\section*{Problem}

An n-type transistor has a single-layer semiconducting channel. In the off state its conduction-band edge forms a parabolic barrier of height $E_b$ and base length $L$ between source and drain, and $L$ is taken as the gate length. Find the gate length at which the current tunnelling through the barrier equals the current passing over it. Find also the length below which the tunnelling current is concentrated towards the source band edge.

\section*{Premises and conventions}

\begin{enumerate}
\item Transport runs along $x$, and energies are counted from the conduction-band edge in the source. The band edge is
\begin{equation}
V(x)=E_b\left(1-\frac{4x^2}{L^2}\right)\quad\text{for } |x|\le \frac L2 ,
\label{eq:barrier}
\end{equation}
and $V=0$ outside. The band is parabolic with isotropic effective mass $m$.
\item Transport is ballistic and coherent. The channel is uniform across its width, so the transverse wave number $k_y$ is conserved. The symbol $E$ denotes the longitudinal energy, which is the total energy minus $\hbar^2k_y^2/2m$.
\item For every $E>0$ the transmission probability $\mathcal T(E)$ is taken to be that of the parabola in \eqref{eq:barrier} continued to all $x$.
\item Source and drain are non-degenerate, with Boltzmann occupation at temperature $T$. The current is taken to first order in the drain voltage $V_D$, so $\mathcal T$ is evaluated for the barrier at $V_D=0$.
\end{enumerate}

The tunnelling current $I_t$ is the part carried at $E<E_b$. The thermionic current $I_{th}$ is the part carried at $E>E_b$. The classical current $I_{cl}$ is the value obtained with $\mathcal T=0$ below the top and $\mathcal T=1$ above it. Tunnelling overtakes thermionic leakage where $I_t=I_{th}$.

\section*{Solution}

\subsection*{(a) Frequency of the inverted parabola}

Write the barrier as $V=E_b-\tfrac12 m\omega^2x^2$. Comparison with \eqref{eq:barrier} gives $\tfrac12 m\omega^2=4E_b/L^2$, hence
\begin{equation}
\omega=\frac1L\sqrt{\frac{8E_b}{m}} .
\label{eq:omega}
\end{equation}

\subsection*{(b) Transmission probability}

Introduce the dimensionless quantities
\begin{equation}
\xi=x\sqrt{\frac{m\omega}{\hbar}},\qquad p=-i\frac{d}{d\xi},\qquad \varepsilon=\frac{E-E_b}{\hbar\omega},\qquad \tau=\omega t .
\end{equation}
The longitudinal Hamiltonian is then $E_b+\hbar\omega K$ with $K=\tfrac12(p^2-\xi^2)$, and $\varepsilon$ is the eigenvalue of $K$. Define
\begin{equation}
A=\frac{p+\xi}{\sqrt2},\qquad B=\frac{p-\xi}{\sqrt2}.
\end{equation}
From $[\xi,p]=i$ it follows that
\begin{equation}
[A,B]=i,\qquad K=\tfrac12(AB+BA).
\end{equation}
The Heisenberg equations are $dA/d\tau=i[K,A]=A$ and $dB/d\tau=i[K,B]=-B$. Since $\xi=(A-B)/\sqrt2$, their solution gives
\begin{equation}
\xi(\tau)=\frac{A\,e^{\tau}-B\,e^{-\tau}}{\sqrt2}.
\end{equation}
For $\tau\to-\infty$ the second term dominates, so a particle that comes from the source side, $\xi\to-\infty$, has $B>0$. For $\tau\to+\infty$ the first term dominates, so a particle that ends on the drain side has $A>0$. The transmission probability is therefore the probability of finding $A>0$ in a state that contains positive $B$ alone.

In the representation where $B$ is a number, $A=i\,d/dB$ and $K=i\left(B\,d/dB+\tfrac12\right)$. The eigenfunctions of $K$ on $B>0$ are
\begin{equation}
\chi_\varepsilon(B)=\frac{B^{-i\varepsilon-1/2}}{\sqrt{2\pi}} .
\end{equation}
The substitution $B=e^{y}$ turns their overlap into a Fourier integral, which shows that they are normalised to $\delta(\varepsilon-\varepsilon')$.

In the representation where $A$ is a number, $B=-i\,d/dA$, and its eigenfunctions are $e^{iAB}/\sqrt{2\pi}$. The state $\chi_\varepsilon$ becomes
\begin{equation}
\varphi_\varepsilon(A)=\frac1{2\pi}\int_0^\infty B^{-i\varepsilon-1/2}e^{iAB}\,dB
=\frac{\Gamma(\tfrac12-i\varepsilon)}{2\pi}\,(-iA)^{i\varepsilon-1/2}.
\end{equation}
The integral is Euler's gamma integral, taken with a convergence factor $e^{-\eta B}$ and $\eta\to0^+$. This limit fixes the phase: $-iA=|A|e^{-i\pi/2}$ for $A>0$ and $-iA=|A|e^{+i\pi/2}$ for $A<0$. Hence
\begin{equation}
\varphi_\varepsilon(A)=t_\pm\,\frac{|A|^{i\varepsilon-1/2}}{\sqrt{2\pi}},\qquad
t_\pm=\frac{\Gamma(\tfrac12-i\varepsilon)}{\sqrt{2\pi}}\,e^{\pm\pi\varepsilon/2}\,e^{\pm i\pi/4},
\end{equation}
with the upper sign for $A>0$ and the lower for $A<0$.

The functions $|A|^{i\varepsilon-1/2}/\sqrt{2\pi}$ are normalised to $\delta(\varepsilon-\varepsilon')$ on each half-line. A packet $\int c(\varepsilon)\chi_\varepsilon\,d\varepsilon$ thus has the probability $\int|c|^2|t_+|^2d\varepsilon$ of being transmitted, and $\mathcal T=|t_+|^2$. The reflection formula of the gamma function gives $|\Gamma(\tfrac12-i\varepsilon)|^2=\pi/\cosh\pi\varepsilon$, so
\begin{equation}
\mathcal T(E)=\frac{e^{\pi\varepsilon}}{2\cosh\pi\varepsilon}
=\frac{1}{1+\exp\left[-2\pi(E-E_b)/\hbar\omega\right]} .
\label{eq:T}
\end{equation}
The reflected part is $|t_-|^2=e^{-\pi\varepsilon}/(2\cosh\pi\varepsilon)$, and the two probabilities add to one.

\subsection*{(c) Current and its two parts}

For one $k_y$, one spin and one valley, the states in $dk_x$ carry the current $q\,v_x\,dk_x/2\pi$ per unit occupation. With $v_x=\hbar^{-1}dE/dk_x$ this equals $q\,dE/h$. The barrier is symmetric, so electrons from the drain have the same $\mathcal T(E)$. With $g$ equivalent spin and valley states,
\begin{equation}
I=\frac{gq}{h}\sum_{k_y}\int_0^\infty \mathcal T(E)\,(f_S-f_D)\,dE .
\end{equation}
Let $\mu$ be the source Fermi level. To first order in $V_D$ the Boltzmann occupations differ by
\begin{equation}
f_S-f_D=\frac{qV_D}{k_BT}\,
\exp\left[\frac{\mu-E-\hbar^2k_y^2/2m}{k_BT}\right].
\end{equation}
The sum over $k_y$ separates from the integral over $E$. All factors independent of $E$ are collected in a constant $C$:
\begin{equation}
I=C\int_0^\infty \mathcal T(E)\,e^{-E/k_BT}\,dE,\qquad
I_{cl}=C\,k_BT\,e^{-E_b/k_BT}.
\label{eq:I}
\end{equation}
The transverse motion of the two-dimensional channel therefore cancels from the ratio $I/I_{cl}$.

Set
\begin{equation}
u=\frac{E-E_b}{k_BT},\qquad b=\frac{E_b}{k_BT},\qquad s=\frac{2\pi k_BT}{\hbar\omega}.
\end{equation}
Insertion of \eqref{eq:omega} shows that $s$ is a reduced gate length:
\begin{equation}
s=\frac{L}{L_c},\qquad L_c=\frac{\hbar}{\pi k_BT}\sqrt{\frac{2E_b}{m}} .
\label{eq:Lc}
\end{equation}
Dividing \eqref{eq:I} by $I_{cl}$ and splitting the integral at the barrier top, with $v=-u$ below it, gives
\begin{equation}
\frac{I_{th}}{I_{cl}}=P(s)=\int_0^\infty\frac{e^{-u}}{1+e^{-su}}\,du,\qquad
\frac{I_t}{I_{cl}}=Q_b(s)=\int_0^{b}\frac{e^{v}}{1+e^{sv}}\,dv .
\label{eq:PQ}
\end{equation}

\subsection*{(d) Length at which tunnelling overtakes}

The integrand of $P$ increases with $s$ at every $u>0$, and the integrand of $Q_b$ decreases with $s$ at every $v>0$. Hence $Q_b(s)=P(s)$ has at most one solution.

At $s=2$ both integrands take the same form, because
\begin{equation}
\frac{e^{-u}}{1+e^{-2u}}=\frac{1}{2\cosh u},\qquad
\frac{e^{v}}{1+e^{2v}}=\frac1{2\cosh v}.
\end{equation}
The integrals follow from the antiderivative $\arctan e^{v}$ of $1/(2\cosh v)$:
\begin{equation}
P(2)=\frac\pi4,\qquad Q_b(2)=\arctan e^{b}-\frac\pi4 .
\label{eq:s2}
\end{equation}
For $b\to\infty$ the two are equal, and $s=2$ is the crossing.

For finite $b$, \eqref{eq:s2} gives $Q_b(2)<P(2)$. As $s\to0$, $Q_b\to(e^b-1)/2$ and $P\to\tfrac12$. If $b>\ln2$, then $Q_b>P$ near $s=0$, and by continuity the crossing $s_b$ exists and lies in $0<s_b<2$.

It tends to 2 as $b$ grows. To see this, choose any $s'$ with $1<s'<2$. Monotonicity gives $Q_\infty(s')>Q_\infty(2)=P(2)>P(s')$. Since $Q_b(s')\to Q_\infty(s')$, the inequality $Q_b(s')>P(s')$ holds for all sufficiently large $b$, which places $s_b$ between $s'$ and 2.

In the limit $E_b/k_BT\to\infty$ at fixed $L/L_c$, tunnelling therefore overtakes thermionic leakage at
\begin{equation}
\boxed{\,L_\times=2L_c=\frac{2\hbar}{\pi k_BT}\sqrt{\frac{2E_b}{m}}\,}
\label{eq:result}
\end{equation}
Tunnelling is the larger part for $L<L_\times$ and the smaller part for $L>L_\times$.

\subsection*{(e) Total current and the meaning of $L_c$}

For $b\to\infty$ and $s>1$ the two parts add to one integral over all $u$. The substitution $y=e^{-su}$ gives
\begin{equation}
\frac{I}{I_{cl}}=\int_{-\infty}^{\infty}\frac{e^{-u}}{1+e^{-su}}\,du
=\frac1s\int_0^\infty\frac{y^{1/s-1}}{1+y}\,dy=\frac{\pi/s}{\sin(\pi/s)} .
\end{equation}
The last step is Euler's integral, which requires $0<1/s<1$. In terms of $\theta=\pi/s=\hbar\omega/2k_BT$,
\begin{equation}
\frac{I}{I_{cl}}=\frac{\theta}{\sin\theta},\qquad 0<\theta<\pi .
\label{eq:enh}
\end{equation}
At $L=L_\times$, $\theta=\pi/2$ and the total current is $\pi/2$ times the classical one. At $L\to L_c$ from above, $\theta\to\pi$ and \eqref{eq:enh} diverges.

The divergence comes from extending the energy integral to $-\infty$. With the source band edge kept as the lower limit, the value at $s=1$ is finite:
\begin{equation}
\left.\frac{I}{I_{cl}}\right|_{L=L_c}=\int_{-b}^{\infty}\frac{e^{-u}}{1+e^{-u}}\,du=\ln\left(1+e^{b}\right).
\label{eq:atLc}
\end{equation}

The energy distribution of the current shows what changes at $L_c$. At a depth $v\,k_BT$ below the top it is proportional to $j(v)=e^v/(1+e^{sv})$, where negative $v$ stands for energies above the top. Its logarithmic slope is
\begin{equation}
\frac{d\ln j}{dv}=1-\frac{s}{1+e^{-sv}} .
\end{equation}
Three cases follow.
\begin{itemize}
\item For $s>1$ the function $j$ has one maximum, at
\begin{equation}
v_*=-\frac{\ln(s-1)}{s}.
\label{eq:vstar}
\end{equation}
For $s>2$ it lies above the barrier top.
\item At $s=2$ the maximum is at the top, and for $1<s<2$ it is below the top. It lies inside the finite barrier as long as $v_*<b$.
\item For $s\le1$ the slope is positive at every $v$, so $j$ rises all the way down to the source band edge. The lower half of the barrier then carries more of the tunnelling current than the upper half.
\end{itemize}
For fixed $s\le1$, $Q_b$ grows without bound as $b\to\infty$, while the current from energies above any fixed depth $v_0$ stays finite. The fraction carried deeper than $v_0$ then tends to one. Thus $L_c$ marks the onset of deep tunnelling, and the overtaking itself occurs at twice this length.

\subsection*{(f) Numerical illustration}

Take a model of a monolayer WS$_2$ channel at 300 K with an assumed effective mass of 0.3 free-electron masses and an assumed barrier height of 0.4 eV. The reduced barrier height is
\begin{equation}
b=\frac{E_b}{k_BT}=15.5 .
\end{equation}
Equation \eqref{eq:Lc} gives the onset of deep tunnelling,
\begin{equation}
L_c=5.55\ \mathrm{nm},
\end{equation}
and \eqref{eq:result} gives the gate length at which tunnelling overtakes thermionic leakage,
\begin{equation}
L_\times=2L_c=11.1\ \mathrm{nm}.
\end{equation}
For this finite $b$, numerical integration of \eqref{eq:PQ} gives $Q_b>P$ at $s=1.999$, while \eqref{eq:s2} gives $Q_b<P$ at $s=2$. The crossing of the finite barrier therefore lies between $1.999\,L_c$ and $2L_c$.

Gate length $L$ is varied in the figure, which shows $I_t/I_{cl}$ and $I_{th}/I_{cl}$ from \eqref{eq:PQ} at a fixed temperature of 300 K, an effective mass of 0.3 free-electron masses and a barrier height of 0.4 eV. As $L$ decreases, the tunnelling part rises steeply while the thermionic part falls slowly, and the two curves cross practically at $L_\times$. At $L_c$ the tunnelling part is already far larger than the thermionic part.

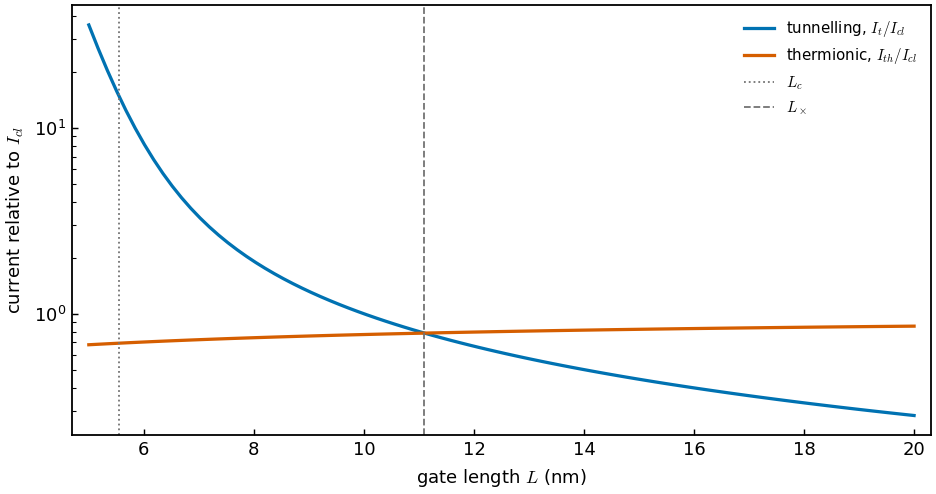

If the gate length is reduced from $L_\times$ to $L_c$ at the same barrier height, $I/I_{cl}$ rises from 1.57 to 15.5, by \eqref{eq:enh} and \eqref{eq:atLc}. These values belong to the model with the assumed mass and barrier height.